\section{Error of the Boltzmann limit and the degeneracy criterion}
\label{app:boltzmann}

\subsection{Premises and conventions}

Electrons occupy a conduction band with $M$ equivalent valleys, all with their minimum at the energy $E_c$. Near each minimum, with $\mathbf{k}$ measured from it along the principal axes of the valley,
\begin{equation}
E(\mathbf{k}) = E_c + \frac{\hbar^2}{2}\left(\frac{k_1^2}{m_1}+\frac{k_2^2}{m_2}+\frac{k_3^2}{m_3}\right).
\label{eq:disp}
\end{equation}
The premises are as follows.
\begin{enumerate}
\item The electrons are independent and in thermal equilibrium at temperature $T$ with Fermi level $E_F$.
\item Each orbital state holds two spin states of equal energy.
\item The crystal is large enough for sums over $\mathbf{k}$ to be replaced by integrals.
\item Equation (\ref{eq:disp}) is used for all $\mathbf{k}$ in the integral of each valley.
\end{enumerate}
The symbols used throughout are
\begin{equation}
\eta = \frac{E_F-E_c}{k_BT}, \qquad z = e^{\eta}, \qquad m_d = (m_1m_2m_3)^{1/3}.
\label{eq:defs}
\end{equation}
Here $z$ is the fugacity referred to the band edge, and $m_d$ is the density-of-states mass of a single valley. The electron density is $n$.

\subsection{Counting the electrons}

Each valley has $2/(2\pi)^3$ states per unit volume of crystal and per unit volume of $\mathbf{k}$ space, spin included. With the Fermi function as occupation,
\begin{equation}
n = \frac{2M}{(2\pi)^3}\int \frac{d^3k}{1+e^{(E(\mathbf{k})-E_F)/k_BT}} .
\label{eq:count}
\end{equation}
The substitution $k_i = q_i\sqrt{2m_ik_BT}/\hbar$ turns the kinetic energy into $k_BT\,q^2$, and its Jacobian is $(2m_dk_BT/\hbar^2)^{3/2}$. The integrand then depends on $q=|\mathbf{q}|$ alone. With $x=q^2$ the volume element becomes $4\pi q^2\,dq = 2\pi\sqrt{x}\,dx$, so that
\begin{equation}
n = \frac{M}{2\pi^2}\left(\frac{2m_dk_BT}{\hbar^2}\right)^{3/2}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .
\label{eq:nx}
\end{equation}
Define the thermal wavelength and the effective density of states by
\begin{equation}
\lambda = \frac{h}{\sqrt{2\pi m_dk_BT}}, \qquad N_c = \frac{2M}{\lambda^3} = 2M\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:Nc}
\end{equation}
The prefactor in (\ref{eq:nx}) equals $2N_c/\sqrt{\pi}$, and therefore
\begin{equation}
r \equiv \frac{n}{N_c} = \mathcal{F}(\eta), \qquad \mathcal{F}(\eta) = \frac{2}{\sqrt{\pi}}\int_0^\infty\frac{\sqrt{x}\,dx}{1+e^{x-\eta}} .
\label{eq:F}
\end{equation}

\subsection{Expansion in the fugacity}

Let $\eta<0$, so that $0<z<1$. Then $ze^{-x}<1$ for every $x\ge 0$, and the geometric series gives
\begin{equation}
\frac{1}{1+e^{x-\eta}} = \frac{ze^{-x}}{1+ze^{-x}} = \sum_{j=1}^{\infty}(-1)^{j+1}z^je^{-jx}.
\label{eq:geo}
\end{equation}
The integrals needed follow from $\Gamma(3/2)=\sqrt{\pi}/2$:
\begin{equation}
\frac{2}{\sqrt{\pi}}\int_0^\infty\sqrt{x}\,e^{-jx}\,dx = \frac{1}{j^{3/2}} .
\label{eq:gamma}
\end{equation}
The sum of the absolute values, $\sum_j z^j/j^{3/2}$, converges, so Fubini's theorem permits integration term by term:
\begin{equation}
\frac{n}{N_c} = \sum_{j=1}^{\infty}(-1)^{j+1}\frac{e^{j\eta}}{j^{3/2}} = z-\frac{z^2}{2^{3/2}}+\frac{z^3}{3^{3/2}}-\cdots \qquad (\eta<0).
\label{eq:series}
\end{equation}
The first term is the Boltzmann limit, $n_B = N_ce^{\eta}$.

\subsection{Error at a given Fermi level}

The relative error of the Boltzmann density, referred to the Fermi--Dirac density, is
\begin{equation}
\delta = \frac{n_B-n}{n} = \frac{z}{r}-1 .
\label{eq:delta}
\end{equation}
Bounds on $\delta$ follow for every real $\eta$ without use of the series. By (\ref{eq:gamma}) with $j=1$, the function $p(x)=2\sqrt{x}\,e^{-x}/\sqrt{\pi}$ is a normalised weight. Denote averages over it by angle brackets and put $w=ze^{-x}$. Then (\ref{eq:F}) reads
\begin{equation}
\frac{r}{z} = \left\langle\frac{1}{1+w}\right\rangle, \qquad \langle w\rangle = \frac{z}{2^{3/2}}, \qquad \langle w^2\rangle = \frac{z^2}{3^{3/2}},
\label{eq:mean}
\end{equation}
where the two averages are (\ref{eq:gamma}) with $j=2$ and $j=3$.

\emph{Upper bound.} The function $1/(1+w)$ is strictly convex for $w\ge0$, and $w$ varies with $x$. Jensen's inequality therefore gives $r/z>1/(1+\langle w\rangle)$, which is $\delta<z/2^{3/2}$.

\emph{Lower bound.} Since $(1+w)(1-w+w^2)=1+w^3>1$, one has $1/(1+w)<1-w+w^2$, and hence $1-r/z>\langle w\rangle-\langle w^2\rangle$. Since $1/(1+w)<1$, also $r<z$, so that $\delta=(z-r)/r>(z-r)/z$.

Together,
\begin{equation}
\frac{e^{\eta}}{2^{3/2}}-\frac{e^{2\eta}}{3^{3/2}} < \delta < \frac{e^{\eta}}{2^{3/2}} .
\label{eq:bounds}
\end{equation}
Division by $e^{\eta}/2^{3/2}$ shows that $\delta$ approaches this quantity as $\eta\to-\infty$, in the sense that their ratio tends to 1. Boltzmann statistics thus overestimates $n$ by a fraction $e^{\eta}/2^{3/2}$ to leading order. At $\eta=-3$ the leading term is 1.76 percent, and $\delta$ computed from (\ref{eq:F}) is 1.74 percent.

The plot below shows $\delta$ computed from (\ref{eq:F}) as a function of $\eta$, together with the two bounds of (\ref{eq:bounds}); in this form the curves do not depend on the temperature, the masses or the valley count. The three curves merge as $\eta$ decreases and separate towards the band edge, where $\delta$ stays closer to the upper bound. At $\eta=0$ the error is 30.7 percent, against an upper bound of 35.4 percent.

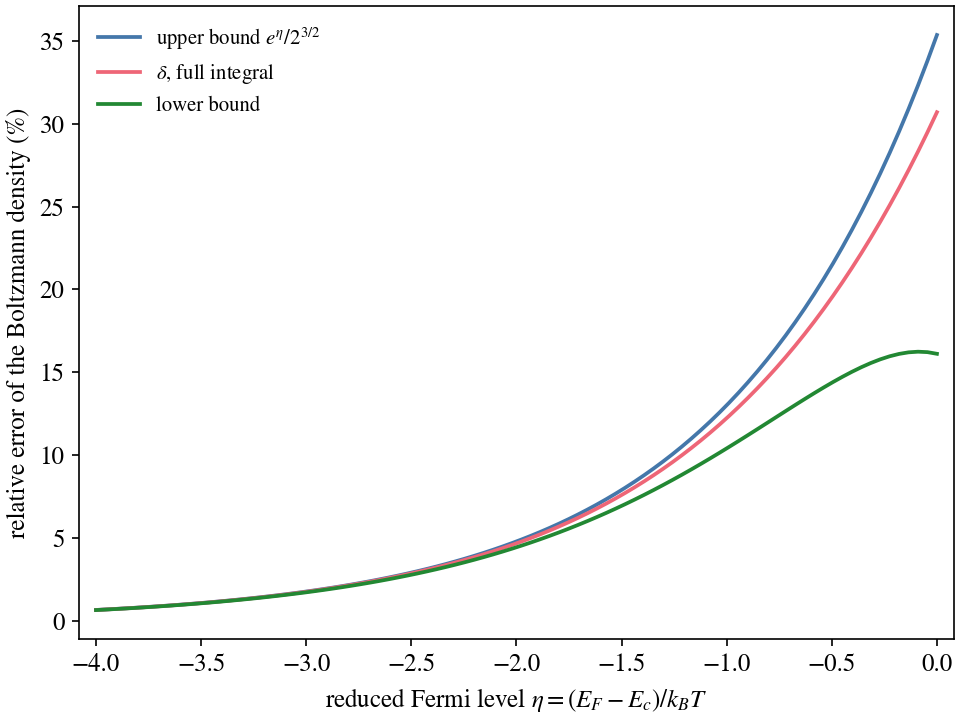

\subsection{Error at a given density}

When $n$ is prescribed, (\ref{eq:delta}) gives $z=r(1+\delta)$, and its logarithm is
\begin{equation}
\eta = \ln r+\ln(1+\delta).
\label{eq:etaexact}
\end{equation}
The Boltzmann value $\ln r$ is therefore too low. To expand the correction in $r$, note that (\ref{eq:series}) is a power series in $z$ with slope 1 at $z=0$. It has an analytic inverse near $r=0$, written as $z=r+c_2r^2+c_3r^3+O(r^4)$. With $a=2^{-3/2}$ and $b=3^{-3/2}$, insertion into $r=z-az^2+bz^3-\cdots$ yields, at orders $r^2$ and $r^3$,
\begin{equation}
c_2-a=0, \qquad c_3-2ac_2+b=0,
\label{eq:coef}
\end{equation}
so $c_2=a$ and $c_3=2a^2-b$. Taking the logarithm,
\begin{equation}
\ln\frac{z}{r} = ar+(2a^2-b)r^2-\frac{a^2r^2}{2}+O(r^3),
\label{eq:logz}
\end{equation}
and with $a^2=1/8$,
\begin{equation}
\eta = \ln\frac{n}{N_c}+\frac{1}{\sqrt{8}}\frac{n}{N_c}+\left(\frac{3}{16}-\frac{1}{3^{3/2}}\right)\left(\frac{n}{N_c}\right)^2+O\!\left(\frac{n^3}{N_c^3}\right).
\label{eq:inverse}
\end{equation}

\subsection{The degeneracy criterion}

The upper bound in (\ref{eq:bounds}) reads $z/r-1<z/\sqrt{8}$. For $r<\sqrt{8}$ it can be solved for $z$, giving $z<r/(1-r/\sqrt{8})$. Insertion into (\ref{eq:delta}) gives a bound in terms of the density:
\begin{equation}
0<\delta<\frac{r/\sqrt{8}}{1-r/\sqrt{8}} \qquad (r<\sqrt{8}).
\label{eq:rbound}
\end{equation}
A small $r$ thus ensures a small error. Conversely, (\ref{eq:mean}) shows that $z/r$ increases with $z$, and (\ref{eq:F}) shows that $r$ does too; a small $\delta$ therefore requires a small $r$. By (\ref{eq:Nc}), the condition for nondegeneracy is
\begin{equation}
\frac{n}{N_c} = \frac{n\lambda^3}{2M}\ll1 .
\label{eq:crit}
\end{equation}
For a tolerated relative error $\varepsilon$, (\ref{eq:rbound}) gives the sufficient condition
\begin{equation}
n\le n_\varepsilon = \sqrt{8}\,N_c\,\frac{\varepsilon}{1+\varepsilon} .
\label{eq:tol}
\end{equation}

The wavelength in (\ref{eq:crit}) contains the single-valley mass $m_d$. The valley count may instead be absorbed into a mass $M^{2/3}m_d$. The corresponding wavelength is $\Lambda=\lambda/M^{1/3}$, and $N_c=2/\Lambda^3$ without a factor $M$. Using $\Lambda$ together with the factor $1/(2M)$ would count the valleys twice and make $r$ too small by a factor $M$.

\subsection{Numerical illustration}

Consider a model of n-type silicon with electron density $n$ = 10¹⁹ cm$^{-3}$ at $T$ = 300 K. The band parameters are assumed: $M$ = 6 equivalent valleys, each with one longitudinal mass of 0.9 and two transverse masses of 0.2 free-electron masses. The results below are those of this model.

The single-valley mass is $m_d$ = 0.330 free-electron masses, and the thermal wavelength is $\lambda$ = 7.49 nm. Equation (\ref{eq:Nc}) gives $N_c$ = 2.86 × 10¹⁹ cm$^{-3}$, hence
\begin{equation}
\frac{n}{N_c} = \frac{n\lambda^3}{2M} = 0.350 .
\label{eq:rnum}
\end{equation}
The product $n\lambda^3$ alone is 4.20, which exceeds 1; division by the $2M$ spin and valley states brings the ratio below 1.

The reduced Fermi level follows from three estimates and from the numerical root of (\ref{eq:F}):
\begin{center}
\begin{tabular}{ll}
\hline
Evaluation & $\eta$ \\
\hline
Boltzmann, $\ln r$ & $-1.0497$ \\
Equation (\ref{eq:inverse}) through order $r$ & $-0.9259$ \\
Equation (\ref{eq:inverse}) through order $r^2$ & $-0.9265$ \\
Root of $r=\mathcal{F}(\eta)$ & $-0.9265$ \\
\hline
\end{tabular}
\end{center}
At the prescribed density, the Boltzmann formula places the Fermi level too low by 3.18 meV.

At the Fermi level given by the root, the Boltzmann density is 1.13 × 10¹⁹ cm$^{-3}$. It exceeds $n$ by 13.1 percent, below the bound $e^{\eta}/2^{3/2}$ of 14.0 percent. For a tolerance of 2 percent, (\ref{eq:tol}) gives $n_\varepsilon$ = 1.58 × 10¹⁸ cm$^{-3}$. The prescribed density lies above this value, and the error of the Boltzmann density exceeds the tolerance.